## Problem

A solder mask (layer 1, thickness $L_1$) lies on BT laminate (layer 2, thickness $L_2$). The stack is initially dry. At $t=0$ the vapour pressure at one outer face is raised to $p_0$ and then held, while the other face is kept at zero. Find the permeation time lag $\theta$, show that it does not depend on the flow direction, and determine its limits, scaling and crossovers.

**Premises.** Transport is one-dimensional and isothermal. Henry's law $c=S(x)p$ holds, with diffusivity $D(x)$; $D$ and $S$ are positive and independent of $p$ and $t$. Pressure and flux are continuous at the interface. The lag is the time-axis intercept of the late straight line followed by $Q(t)$, the amount released per area at the zero-pressure face.

## (a) General lag

With flux $J=-DS\,\partial_x p$, conservation gives

$$S\,\partial_t p=\partial_x(DS\,\partial_x p).$$

Let $L=L_1+L_2$ and $R=\int_0^L dx/(DS)$. For entry at $x=0$, the steady normalised pressure $f$ obeys $DSf'=-1/R$, $f(0)=1$, $f(L)=0$. Multiply the conservation law by $1-f$ and integrate by parts twice:

$$\frac{d}{dt}\int_0^L S(1-f)p\,dx=\frac{p_0}{R}-J(L,t).$$

Integrate over time from the dry state. Since $p\to p_0f$ at late times,

$$Q\to\frac{p_0}{R}(t-\theta),\qquad \boxed{\theta=R\int_0^L S f(1-f)\,dx}.$$

Reversing the flow replaces $f$ by $1-f$. The integrand and $R$ are unchanged, so $\theta$ is the same both ways. For one uniform layer, $R=L/(DS)$ and the integral is $SL/6$, so $\theta=L^2/(6D)$.

## (b) Two layers and dimensional analysis

Define $r_i=L_i/(D_iS_i)$ and $\tau_i=L_i^2/D_i$. The pressure is linear within each layer, and integration gives

$$\theta=\frac{r_2(\tau_1/2+\tau_2/6)+r_1(\tau_1/6+\tau_2/2)}{r_1+r_2}.$$

The problem is linear, so $p_0$ cancels. The remaining dimensionless ratios are $\lambda=L_1/L_2$, $\delta=D_1/D_2$ and $\sigma=S_1/S_2$. They enter through two groups:

$$u=\frac{\tau_1}{\tau_2}=\frac{\lambda^2}{\delta},\qquad \rho=\frac{r_1}{r_2}=\frac{\lambda}{\delta\sigma},$$

$$\frac{\theta}{\tau_2}=\frac16+\frac u2+\frac{1-u}{3}\,\frac{\rho}{1+\rho}
=\frac12+\frac u6-\frac{1-u}{3(1+\rho)}.$$

Multiplying both thicknesses by $k$ multiplies $\theta$ by $k^2$. Multiplying both diffusivities by $k$ divides $\theta$ by $k$. Multiplying both solubilities by $k$ leaves $\theta$ unchanged.

## (c) Limits and leading corrections

Vary one ratio and hold the other two fixed. Use the first form of $\theta/\tau_2$ when $\rho\to0$ and the second when $\rho\to\infty$, with $u/\rho=\lambda\sigma$.

| Ratio | Small-ratio limit of $\theta/\tau_2$ | Large-ratio limit of $\theta/\tau_2$ | Crossover |
|---|---|---|---|
| $\lambda$ | $\frac16+\frac{\lambda}{3\delta\sigma}$ | $\frac{\lambda^2}{6\delta}+\frac{\lambda\sigma}{3}$ | $\lambda=\sqrt\delta$ |
| $\delta$ | $\frac{\lambda^2}{6\delta}+\frac12+\frac{\lambda\sigma}{3}$ | $\frac16+\frac1\delta\left(\frac{\lambda^2}{2}+\frac{\lambda}{3\sigma}\right)$ | $\delta=\lambda^2$ |
| $\sigma$ | $\frac12+\frac u6-\frac{(1-u)\delta\sigma}{3\lambda}$ | $\frac16+\frac u2+\frac{(1-u)\lambda}{3\delta\sigma}$ | $\sigma=\lambda/\delta$ |

For $\lambda$ and $\delta$, the crossover is where the two leading terms are equal, which means $u=1$. For $\sigma$ it is $\rho=1$, where $\theta$ lies halfway between its two plateaus. If $u=1$, these plateaus coincide and $\sigma$ has no influence.

At $u=1$ each leading term is $1/6$, but $\theta/\tau_2=2/3$. The corrections therefore supply most of the lag there. In the thickness limits, the ratio of correction to leading term is $2\rho$ for a thin mask and $2/\rho$ for a thick one. These ratios reach one at $\rho=1/2$ and $\rho=2$.

The next thin-mask term is $u/2-\rho^2/3$, of order $\lambda^2$. Its two parts have opposite signs.

## (d) Numbers for a model stack

All layer data are assumed, so the results belong to the model.

| Assumed quantity | Mask | Laminate |
|---|---|---|
| $L_i$ (µm) | 25 | 200 |
| $D_i$ (m²/s) | 2 × 10⁻¹³ | 10⁻¹² |
| $S_i$ (mol m⁻³ Pa⁻¹) | 0.015 | 0.008 |

These give $\tau_1=$ 0.868 h, $\tau_2=$ 11.1 h, $u=$ 0.0781 and $\rho=$ 0.333. Hence

$$\theta=\tau_2\left[\frac16+\frac u2+\frac{1-u}{3}\frac{\rho}{1+\rho}\right],$$

which evaluates to **3.14 h in either direction**. The bare laminate has a lag of 1.85 h.

The two-term thin-mask formula gives 3.09 h, which is 1.7 % below the full result. The second-order parts are $u/2=$ 0.0391 and $-\rho^2/3=$ −0.0370, so they largely cancel for these inputs.

Changing one mask property at a time places the crossovers at:

- **Thickness:** $L_1=$ 89.4 µm. The correction equals the leading term at 37.5 µm on the thin side and at 150 µm on the thick side.
- **Diffusivity:** $D_1=$ 1.56 × 10⁻¹⁴ m²/s.
- **Solubility:** $S_1=$ 0.00500 mol m⁻³ Pa⁻¹.

The model mask is thinner than its thickness crossover, and its diffusivity and solubility exceed their crossover values. It therefore lies on the thin-mask, high-diffusivity and high-solubility sides.

The lag leaves the bare-laminate value as the mask thickens and approaches the quadratic thick-mask law, passing well above the point where the two leading terms meet: at $L_1=$ 89.4 µm it is four times either term. The curves show $\theta$, $\tau_2/6$ and $\tau_1/6$ against $L_1$, with $L_2=$ 200 µm and all diffusivities and solubilities fixed at the assumed values in the table.

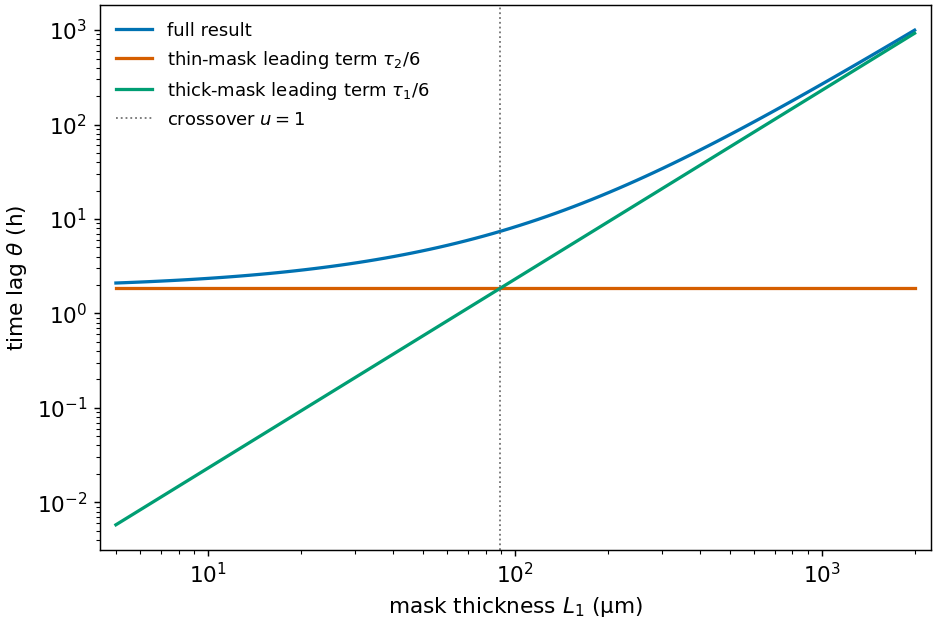

